# The Gribakin–Flambaum scattering length and its mass scaling

The elastic collision of two atoms at vanishing energy is described by one length, the scattering length $a$. We derive $a$ for a deep potential well with a van der Waals tail. The method is to solve the Schrödinger equation in two overlapping regions, the well and the tail, and to join the two solutions where both hold. The result expresses $a$ through the strength of the tail and one phase integral over the well, and from these follows its dependence on the masses of the atoms.

## 1. Premises and conventions

Two distinguishable atoms of masses $m_1$ and $m_2$ are a distance $r$ apart. Their relative motion is that of one particle with the reduced mass

$$\mu=\frac{m_1m_2}{m_1+m_2}.$$

The result holds under five premises.

1. **One potential.** The motion is nonrelativistic and is governed by a single isotropic potential $V(r)$. It vanishes at infinity and does not depend on the masses.
2. **Threshold.** The orbital angular momentum is zero (the s wave), and the collision energy is taken to zero.
3. **Wall and well.** The potential has one zero, the inner turning point $r_0$, and its slope there is not zero. For $r>r_0$ it is negative. For $r<r_0$ it is a repulsive wall, thick enough that the physical solution is the one that decays into it.
4. **Van der Waals tail.** Beyond some radius $r_1$ the potential is $V=-C_6/r^6$, with $C_6>0$.
5. **Semiclassical well.** The Wentzel–Kramers–Brillouin (WKB) approximation holds from the neighbourhood of $r_0$ out to a matching radius $r_m\ge r_1$. Section 3 turns this premise into inequalities.

Write the wave function as $u(r)/r$. At zero energy the radial Schrödinger equation is

$$u''+k^2(r)\,u=0,\qquad k^2(r)=-\frac{2\mu V(r)}{\hbar^2}. \tag{1}$$

A prime denotes the derivative of a function with respect to its own argument. For $r>r_0$ the local wave number $k(r)$ is real, and we take it positive.

At large distance $k^2$ falls as $r^{-6}$, and $u$ approaches a straight line. The scattering length is defined as the point where this line crosses the axis:

$$u(r)\;\to\;\text{const}\times(r-a)\qquad(r\to\infty). \tag{2}$$

With this sign convention a hard sphere has $a$ equal to its radius. The zero-energy elastic cross section of distinguishable atoms is $4\pi a^2$. Our task is to carry the solution from the wall out to infinity and read off $a$.

## 2. The solution in the tail

### Reduction to Bessel's equation

The quantities $\mu$, $C_6$ and $\hbar$ combine into a length $\beta$. We define the van der Waals length $R_{\rm vdW}$ as half of it:

$$\beta=\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4},\qquad R_{\rm vdW}=\frac{\beta}{2}. \tag{3}$$

In the tail the wave number is then $k=\beta^2/r^3$, and (1) reads $u''+\beta^4u/r^6=0$. As a new variable take the phase that remains to be accumulated between $r$ and infinity,

$$x=\int_r^\infty\frac{\beta^2}{s^3}\,ds=\frac{\beta^2}{2r^2}. \tag{4}$$

Large $r$ corresponds to small $x$. Put $u=\sqrt r\,w(x)$. Since $dx/dr=-2x/r$, two differentiations give

$$u'=r^{-1/2}\left(\tfrac12w-2xw'\right),\qquad u''=r^{-3/2}\left(4x^2w''+4xw'-\tfrac14w\right).$$

The potential term is $\beta^4u/r^6=4x^2r^{-3/2}w$. Adding it to $u''$ and dividing by $4r^{-3/2}$ leaves

$$x^2w''+xw'+\left(x^2-\tfrac1{16}\right)w=0.$$

This is Bessel's equation of order $1/4$. The order is not an integer, so $J_{1/4}$ and $J_{-1/4}$ are independent, and the general solution in the tail is

$$u=\sqrt r\,\left[A\,J_{-1/4}(x)+B\,J_{1/4}(x)\right]. \tag{5}$$

The constants $A$ and $B$ will be fixed by the well.

### The far end of the tail

For small $x$ the Bessel function of order $p$ is

$$J_p(x)=\frac{(x/2)^p}{\Gamma(1+p)}\left[1+O(x^2)\right],$$

where $\Gamma$ is the gamma function. Here $(x/2)^{1/4}=\sqrt{\beta/2r}$. The corrections are of relative order $r^{-4}$, so they vanish at infinity even when multiplied by $r$. Therefore

$$u\;\to\;\frac{A}{\Gamma(3/4)}\sqrt{\frac2\beta}\;r+\frac{B}{\Gamma(5/4)}\sqrt{\frac\beta2}.$$

One Bessel function supplies the slope of the straight line and the other its offset. Comparison with (2) gives

$$a=-\frac BA\,\frac\beta2\,\frac{\Gamma(3/4)}{\Gamma(5/4)}.$$

The recurrence $\Gamma(5/4)=\Gamma(1/4)/4$ and the reflection formula $\Gamma(1/4)\Gamma(3/4)=\sqrt2\,\pi$ bring this to the form

$$a=-\sqrt2\,\bar a\,\frac BA,\qquad \bar a=\frac{2\pi}{\Gamma(1/4)^2}\,\beta=\frac{4\pi}{\Gamma(1/4)^2}\,R_{\rm vdW}. \tag{6}$$

The ratio $\bar a/R_{\rm vdW}$ equals 0.956. What remains to be found is $B/A$.

### The near end of the tail

For large $x$,

$$J_p(x)\simeq\sqrt{\frac{2}{\pi x}}\,\cos\left(x-\frac{p\pi}{2}-\frac\pi4\right).$$

By (4), $x=kr/2$, so the prefactor in (5) becomes $\sqrt r\,\sqrt{2/\pi x}=2/\sqrt{\pi k}$. Inserting $p=\mp1/4$,

$$u\simeq\frac{2}{\sqrt{\pi k}}\left[A\cos\left(x-\frac\pi8\right)+B\cos\left(x-\frac{3\pi}8\right)\right]\qquad(x\gg1). \tag{7}$$

## 3. The solution in the well

### The WKB wave and its condition

Try a wave $u=\rho(r)\cos S(r)$ whose phase advances at the local wave number, $S'=k$. Substitution gives

$$u''+k^2u=\rho''\cos S-(2\rho'k+\rho k')\sin S.$$

The choice $\rho=k^{-1/2}$ removes the sine term. The trial wave then satisfies

$$u''+k^2(1-\epsilon)\,u=0,\qquad \epsilon=k^{-3/2}\,\frac{d^2}{dr^2}k^{-1/2}. \tag{8}$$

This differs from (1) by the relative change $\epsilon$ in $k^2$, which shifts the wave number by $-k\epsilon/2$ to first order. Premise 5 therefore means that $|\epsilon|\ll1$ and that the accumulated phase error $\tfrac12\int k|\epsilon|\,dr$ is much less than one radian over the range in which the WKB wave is used.

In the tail $k^{-1/2}=r^{3/2}/\beta$, so

$$\epsilon=\frac34\,\frac{r^4}{\beta^4}=\frac{3}{16x^2}.$$

Because $k\,dr=-dx$, the phase error collected in the tail up to the point $x$ is at most $3/(32x)$. Both quantities are small for $x\gg1$, which is also the condition for (7). The two descriptions thus overlap if there is a matching radius with

$$r_1\le r_m\ll\beta.$$

At $r$ of the order of $\beta$ the quantity $\epsilon$ reaches order one. From there outward we need the Bessel solution (5).

### The phase set by the wall

At $r_0$ the wave number vanishes and the WKB amplitude diverges, so the starting phase has to come from a local solution. By premise 3 the potential is linear near $r_0$:

$$k^2=\frac{r-r_0}{\ell^3},\qquad \ell^{-3}=\frac{2\mu\,|V'(r_0)|}{\hbar^2}.$$

With $\xi=(r-r_0)/\ell$, equation (1) becomes Airy's equation $d^2u/d\xi^2+\xi u=0$. The solution that decays into the wall is $\mathrm{Ai}(-\xi)$. On the side of the well it behaves as

$$\mathrm{Ai}(-\xi)\simeq\frac{1}{\sqrt\pi\,\xi^{1/4}}\cos\left(\frac23\xi^{3/2}-\frac\pi4\right)\qquad(\xi\gg1).$$

For the linear potential (8) gives $\epsilon=5/(16\xi^3)$. Premise 5 accordingly includes the requirement that the potential stay linear up to $\xi\gg1$, where the WKB wave takes over.

In this range $\xi^{-1/4}$ is proportional to $k^{-1/2}$, and $\tfrac23\xi^{3/2}$ equals $\int_{r_0}^rk\,ds$. The Airy function is thus a WKB wave with starting phase $-\pi/4$. Throughout the well,

$$u\simeq\frac{2}{\sqrt{\pi k}}\cos\left(\int_{r_0}^rk(s)\,ds-\frac\pi4\right). \tag{9}$$

The normalisation does not affect $a$. We have chosen it to agree with the prefactor in (7).

## 4. Matching the two solutions

Define the total zero-energy phase

$$\Phi=\int_{r_0}^\infty k\,dr=\frac1\hbar\int_{r_0}^\infty\sqrt{-2\mu V(r)}\;dr. \tag{10}$$

The integral converges because $k$ falls as $r^{-3}$. Its infinite upper limit is a matter of bookkeeping and does not require the WKB wave to hold at infinity: for any $r$ in the tail, the part of the integral beyond $r$ is the variable $x$ of (4), so that $\int_{r_0}^rk\,ds=\Phi-x$. Since the cosine is even, (9) becomes

$$u\simeq\frac{2}{\sqrt{\pi k}}\cos\left(x-\Phi+\frac\pi4\right). \tag{11}$$

Equations (7) and (11) describe the same function near $r_m$. Introduce the abbreviations

$$y=x-\frac\pi8,\qquad\theta=\Phi-\frac\pi8.$$

Equating the two expressions gives

$$A\cos y+B\cos\left(y-\frac\pi4\right)=\cos\left(y-\theta+\frac\pi4\right).$$

Expand both sides in $\cos y$ and $\sin y$. These functions are independent, so their coefficients must agree separately:

$$A+\frac{B}{\sqrt2}=\frac{\cos\theta+\sin\theta}{\sqrt2},\qquad \frac{B}{\sqrt2}=\frac{\sin\theta-\cos\theta}{\sqrt2}.$$

Hence $A=\sqrt2\cos\theta$ and $B=\sin\theta-\cos\theta$. The matching radius has dropped out. Inserting $B/A=(\tan\theta-1)/\sqrt2$ into (6) gives the **Gribakin–Flambaum formula**

$$\boxed{\,a=\bar a\left[1-\tan\left(\Phi-\frac\pi8\right)\right],\qquad \bar a=\frac{2\pi}{\Gamma(1/4)^2}\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4}.} \tag{12}$$

The tail sets the scale $\bar a$, and the whole shape of the well enters through the single number $\Phi$. Two potentials that satisfy the premises have the same scattering length, at a given reduced mass, if they share $C_6$ and their phases differ by a multiple of $\pi$.

## 5. Sign, poles and bound states

### One period of the phase

At fixed $\bar a$ the scattering length has period $\pi$ in $\Phi$. Its slope is

$$\frac{\partial a}{\partial\Phi}=-\bar a\,(1+\tan^2\theta)=-\bar a\left[1+\left(1-\frac a{\bar a}\right)^2\right]. \tag{13}$$

The slope is negative, so $a$ falls from $+\infty$ to $-\infty$ between one pole and the next. The table lists four points of a period.

| Fractional part of $\Phi/\pi$ | Scattering length |
|---|---|
| $1/8$ | $\bar a$ |
| $3/8$ | $0$ |
| $5/8$ | pole: jump from $-\infty$ to $+\infty$ |
| $7/8$ | $2\bar a$ |

The scattering length is negative when the fractional part lies between $3/8$ and $5/8$, an interval of length $1/4$. It is therefore **positive for three quarters of all phases**.

To turn this into a probability, add the premise that $\Phi$ is uniformly distributed over one period while $\bar a$ is known. The probability density of $a$ is then $1/\pi$ divided by the magnitude of the slope (13):

$$P(a)=\frac1\pi\,\frac{\bar a}{(a-\bar a)^2+\bar a^2}.$$

This is a Lorentzian centred on $\bar a$. The median of $a$ is $\bar a$, and the three ranges $a<0$, $0<a<2\bar a$ and $a>2\bar a$ have probabilities $1/4$, $1/2$ and $1/4$.

### Counting the bound states

By Sturm's oscillation theorem, the number $N$ of s-wave bound states equals the number of zeros of the zero-energy solution at $r>0$. There is none inside the wall, where $u''/u>0$ and $|u|$ grows outward. To count the others we follow the phase of $u$ from $r_0$ to infinity.

Write the Bessel functions of the first and second kind in terms of a modulus and a phase,

$$J_{1/4}(x)=M\cos\vartheta,\qquad Y_{1/4}(x)=M\sin\vartheta.$$

Their Wronskian gives $d\vartheta/dx=2/(\pi xM^2)>0$. The phase rises from $-\pi/2$ at $x=0$ and approaches $x-3\pi/8$ at large $x$, where $M\simeq\sqrt{2/\pi x}$. The tail solution that reduces to (11) is therefore

$$u=\sqrt r\,M\cos\chi,\qquad\chi=\Phi-\frac{5\pi}{8}-\vartheta(x).$$

The angle $\chi$ continues the argument of the cosine in (9). That argument starts at $-\pi/4$ at the turning point and increases steadily with $r$, and at infinity $\chi$ reaches $\Phi-5\pi/8+\pi/2=\theta$. A zero occurs each time the angle passes one of the values $\pi/2,\ 3\pi/2,\dots$ Away from the poles of (12) the count is

$$N=\left\lfloor\frac\Phi\pi+\frac38\right\rfloor, \tag{14}$$

where the brackets denote the integer part. The number $N$ increases by one when the fractional part of $\Phi/\pi$ passes $5/8$. Each pole of $a$ thus marks the entry of a new bound state at zero energy. Just before the state appears $a$ is large and negative, and just afterwards it is large and positive.

## 6. Mass scaling

By premise 1, replacing an atom by another isotope leaves $V(r)$ unchanged, and with it $r_0$ and $C_6$. The reduced mass can be taken out of the integral (10), so $\Phi\propto\mu^{1/2}$. By (3) and (6), $\bar a\propto\mu^{1/4}$. If one isotope pair is chosen as reference, every other pair that satisfies the premises has

$$a(\mu)=\bar a_{\rm ref}\left(\frac{\mu}{\mu_{\rm ref}}\right)^{1/4}\left[1-\tan\left(\Phi_{\rm ref}\sqrt{\frac{\mu}{\mu_{\rm ref}}}-\frac\pi8\right)\right]. \tag{15}$$

Two numbers, $\bar a_{\rm ref}$ and $\Phi_{\rm ref}$, fix the whole isotope series. Here the full value of $\Phi_{\rm ref}$ is needed. A known $a$ together with $C_6$ determines it up to a multiple of $\pi$, and by (14) the number of bound states supplies that multiple.

With $\eta=a/\bar a$, differentiation of (15) gives

$$\mu\,\frac{da}{d\mu}=\bar a\left\{\frac\eta4-\frac\Phi2\left[1+(1-\eta)^2\right]\right\}.$$

The first term comes from the scale $\bar a$ and the second from the phase. The square bracket exceeds $\eta/2$ by $(\eta-5/4)^2+7/16$, which is positive. For $\Phi>1$ the derivative is therefore negative, and $a$ decreases with increasing mass between poles.

The scattering length runs through one full cycle when $\Phi$ grows by $\pi$. The condition $\Phi\sqrt{1+\Delta\mu/\mu}=\Phi+\pi$ gives the required change of reduced mass,

$$\frac{\Delta\mu}{\mu}=\frac{2\pi}{\Phi}+\frac{\pi^2}{\Phi^2}. \tag{16}$$

For large $N$ this tends to $2/N$. The more bound states the well holds, the smaller the fractional change of reduced mass that completes a cycle.

If the isotope of atom 2 is changed, $d\mu/dm_2=\mu^2/m_2^2$, and the phase moves at the rate

$$\frac{d\Phi}{dm_2}=\frac{\Phi\,\mu}{2m_2^2}. \tag{17}$$

The same formula holds for atom 1 with $m_1$ in place of $m_2$. Per unit of added mass, the lighter partner therefore shifts the phase more, by the square of the mass ratio.

Finally, (1) contains $\mu$ and $V$ through their product. Multiplying the potential by a factor $\lambda$ has the same effect as multiplying the reduced mass by $\lambda$, so (15) also gives the sensitivity of $a$ to the overall strength of the potential.

## 7. A well that can be solved in closed form

To test (12), take the potential

$$V(r)=C_6\left(\frac{r_0^4}{r^{10}}-\frac1{r^6}\right). \tag{18}$$

It vanishes at $r_0$ and has its minimum at $(5/3)^{1/4}r_0$, where the depth is $D=\tfrac25(3/5)^{3/2}C_6/r_0^6$. It departs from a pure van der Waals tail by the relative amount $(r_0/r)^4$, so its solution tests premises 4 and 5 together.

The substitution $t=r_0^2/r^2$ turns the phase integral (10) into the area of a quarter circle:

$$\Phi=\frac{\beta^2}{2r_0^2}\int_0^1\sqrt{1-t^2}\,dt=\pi\nu,\qquad\nu=\frac{\beta^2}{8r_0^2}. \tag{19}$$

Now solve (1) for this potential without the WKB approximation. Put $u=r\,f(z)$ with

$$z=\frac{\beta^2r_0^2}{2r^4}=\frac{\beta^4}{16\,\nu\,r^4}.$$

The two terms of (1) become

$$u''=\frac{\beta^2r_0^2}{r^5}\,(8zf''+6f'),\qquad k^2u=\frac{\beta^2r_0^2}{r^5}\,(8\nu-2z)\,f.$$

Setting their sum to zero and writing $f=e^{-z/2}g(z)$ gives Kummer's equation,

$$zg''+\left(\tfrac34-z\right)g'-\left(\tfrac38-\nu\right)g=0.$$

The interior of the wall corresponds to $z\to\infty$. The solution for which $u$ decays there is Tricomi's function $g=U(\tfrac38-\nu,\tfrac34,z)$, which behaves as a power of $z$. At small $z$, that is at large $r$, its expansion is

$$g=\frac{\Gamma(1/4)}{\Gamma(5/8-\nu)}+\frac{\Gamma(-1/4)}{\Gamma(3/8-\nu)}\,z^{1/4}+O(z).$$

Since $z^{1/4}=\beta/(2\nu^{1/4}r)$, the product $rf$ again approaches a straight line. Call its intercept $a_{\rm c}$. With $\Gamma(-1/4)=-4\Gamma(3/4)$ and the definition of $\bar a$,

$$a_{\rm c}=\frac{\sqrt2\,\bar a}{\nu^{1/4}}\,\frac{\Gamma(5/8-\nu)}{\Gamma(3/8-\nu)}.$$

Apply the reflection formula $\Gamma(s)\Gamma(1-s)=\pi/\sin\pi s$ to both gamma functions. It produces the ratio of sines

$$\frac{\sin(3\pi/8-\Phi)}{\sin(5\pi/8-\Phi)}=\frac{\sin(\pi/4-\theta)}{\cos\theta}=\frac{1-\tan\theta}{\sqrt2},$$

and the result is

$$a_{\rm c}=\bar a\left[1-\tan\left(\Phi-\frac\pi8\right)\right]G(\nu),\qquad G(\nu)=\frac{\Gamma(\nu+5/8)}{\nu^{1/4}\,\Gamma(\nu+3/8)}. \tag{20}$$

The factor $G$ is finite and positive for $\nu>0$. For this potential, (12) therefore places every pole and every zero at the right phase. Stirling's series gives $G=1+5/(512\nu^2)+O(\nu^{-4})$, so the relative error of (12) falls as the inverse square of the number of bound states.

## 8. Numerical illustration: a model of Rb–Sr

Consider a ground-state $^{87}$Rb atom, of mass 86.909 amu, colliding with a ground-state Sr atom. We model the pair by the potential (18) with two assumed parameters, $C_6$ = 2.5 meV nm$^6$ and $r_0$ = 0.4 nm. The depth of the well is then 113 meV. All results below belong to this model and are not properties of real Rb–Sr pairs.

Take $^{87}$Rb–$^{88}$Sr as the reference. Equations (3) and (6) give $\beta$ = 8.50 nm, $R_{\rm vdW}$ = 4.25 nm and $\bar a$ = 4.06 nm. From (19), $\Phi/\pi$ = 56.485.

A matching region exists. At $r_m=\sqrt{r_0\beta}$ = 1.84 nm the potential departs from the pure tail by the fraction 0.0022, and the WKB parameter of the tail is $\epsilon$ = 0.0017. The closed solution (20) puts the relative error of (12) at $G-1$ = 3.1 × 10⁻⁶.

Scaling to the other strontium masses with (15), and counting bound states with (14), gives the following table.

| Partner | $m_2$ (amu) | $\mu$ (amu) | $\Phi/\pi$ | $\bar a$ (nm) | $a$ (nm) | $N$ |
|---|---|---|---|---|---|---|
| $^{84}$Sr | 83.913 | 42.692 | 55.828 | 4.041 | 9.49 | 56 |
| $^{86}$Sr | 85.909 | 43.203 | 56.161 | 4.053 | 3.59 | 56 |
| $^{87}$Sr | 86.909 | 43.455 | 56.324 | 4.059 | 1.12 | 56 |
| $^{88}$Sr | 87.906 | 43.702 | 56.485 | 4.064 | -4.55 | 56 |

From $^{84}$Sr to $^{88}$Sr the reduced mass rises by 2.4 % and $\bar a$ by 0.59 %. By (17), each added atomic mass unit near the reference advances $\Phi/\pi$ by 0.16, and by (16) a full cycle takes a change of 3.6 % in $\mu$. The four isotopes span 0.66 of a cycle. They share the same $N$, so no pole lies between them and $a$ falls steadily with mass. It changes sign between $^{87}$Sr and $^{88}$Sr, where the fractional part of $\Phi/\pi$ passes $3/8$.

The mass scaling (15) is plotted with $\mu$ as a continuous variable, at fixed $C_6$ = 2.5 meV nm$^6$ and $r_0$ = 0.4 nm, and the four isotope pairs are marked on the curve. While the scale $\bar a$ hardly changes, the phase carries $a$ from positive values through zero at $\mu$ = 43.53 amu to negative ones. The curve steepens at both ends toward the poles at 42.38 amu and 43.92 amu, just outside the plotted range, between which the well holds 56 bound states.

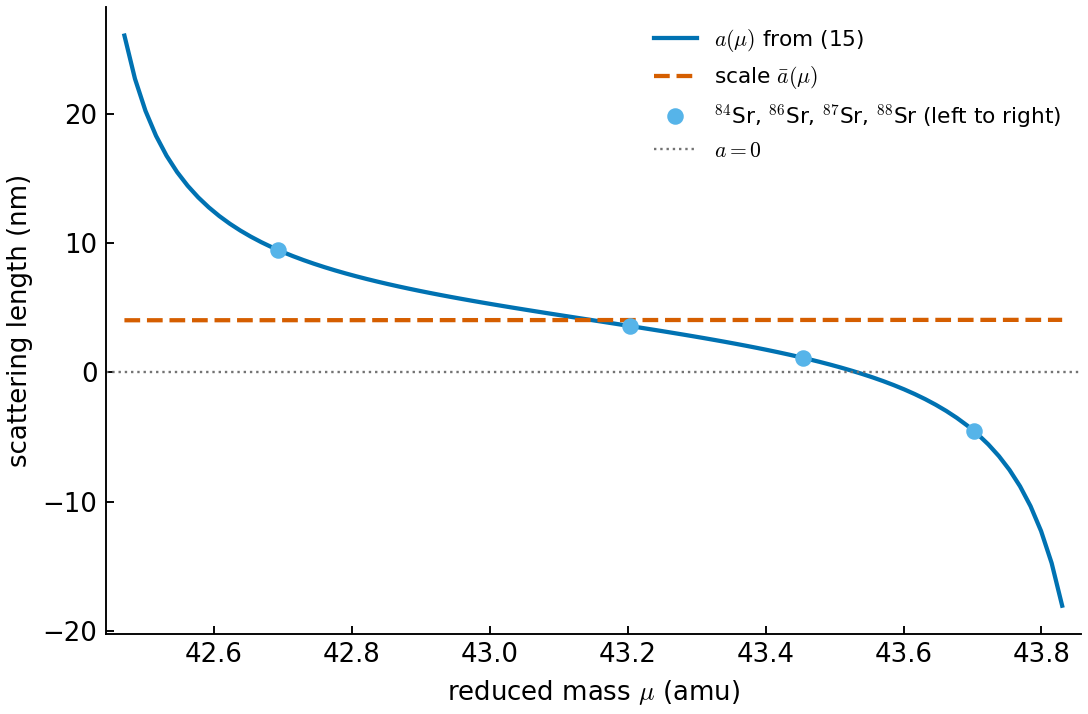

Now keep the $^{87}$Rb–$^{88}$Sr masses and deepen the whole potential by 1 %. The phase rises to $\Phi/\pi$ = 56.766, and its fractional part passes $5/8$. The well gains one bound state, for a total of 57, and the scattering length goes from -4.55 nm through a pole to 12.6 nm.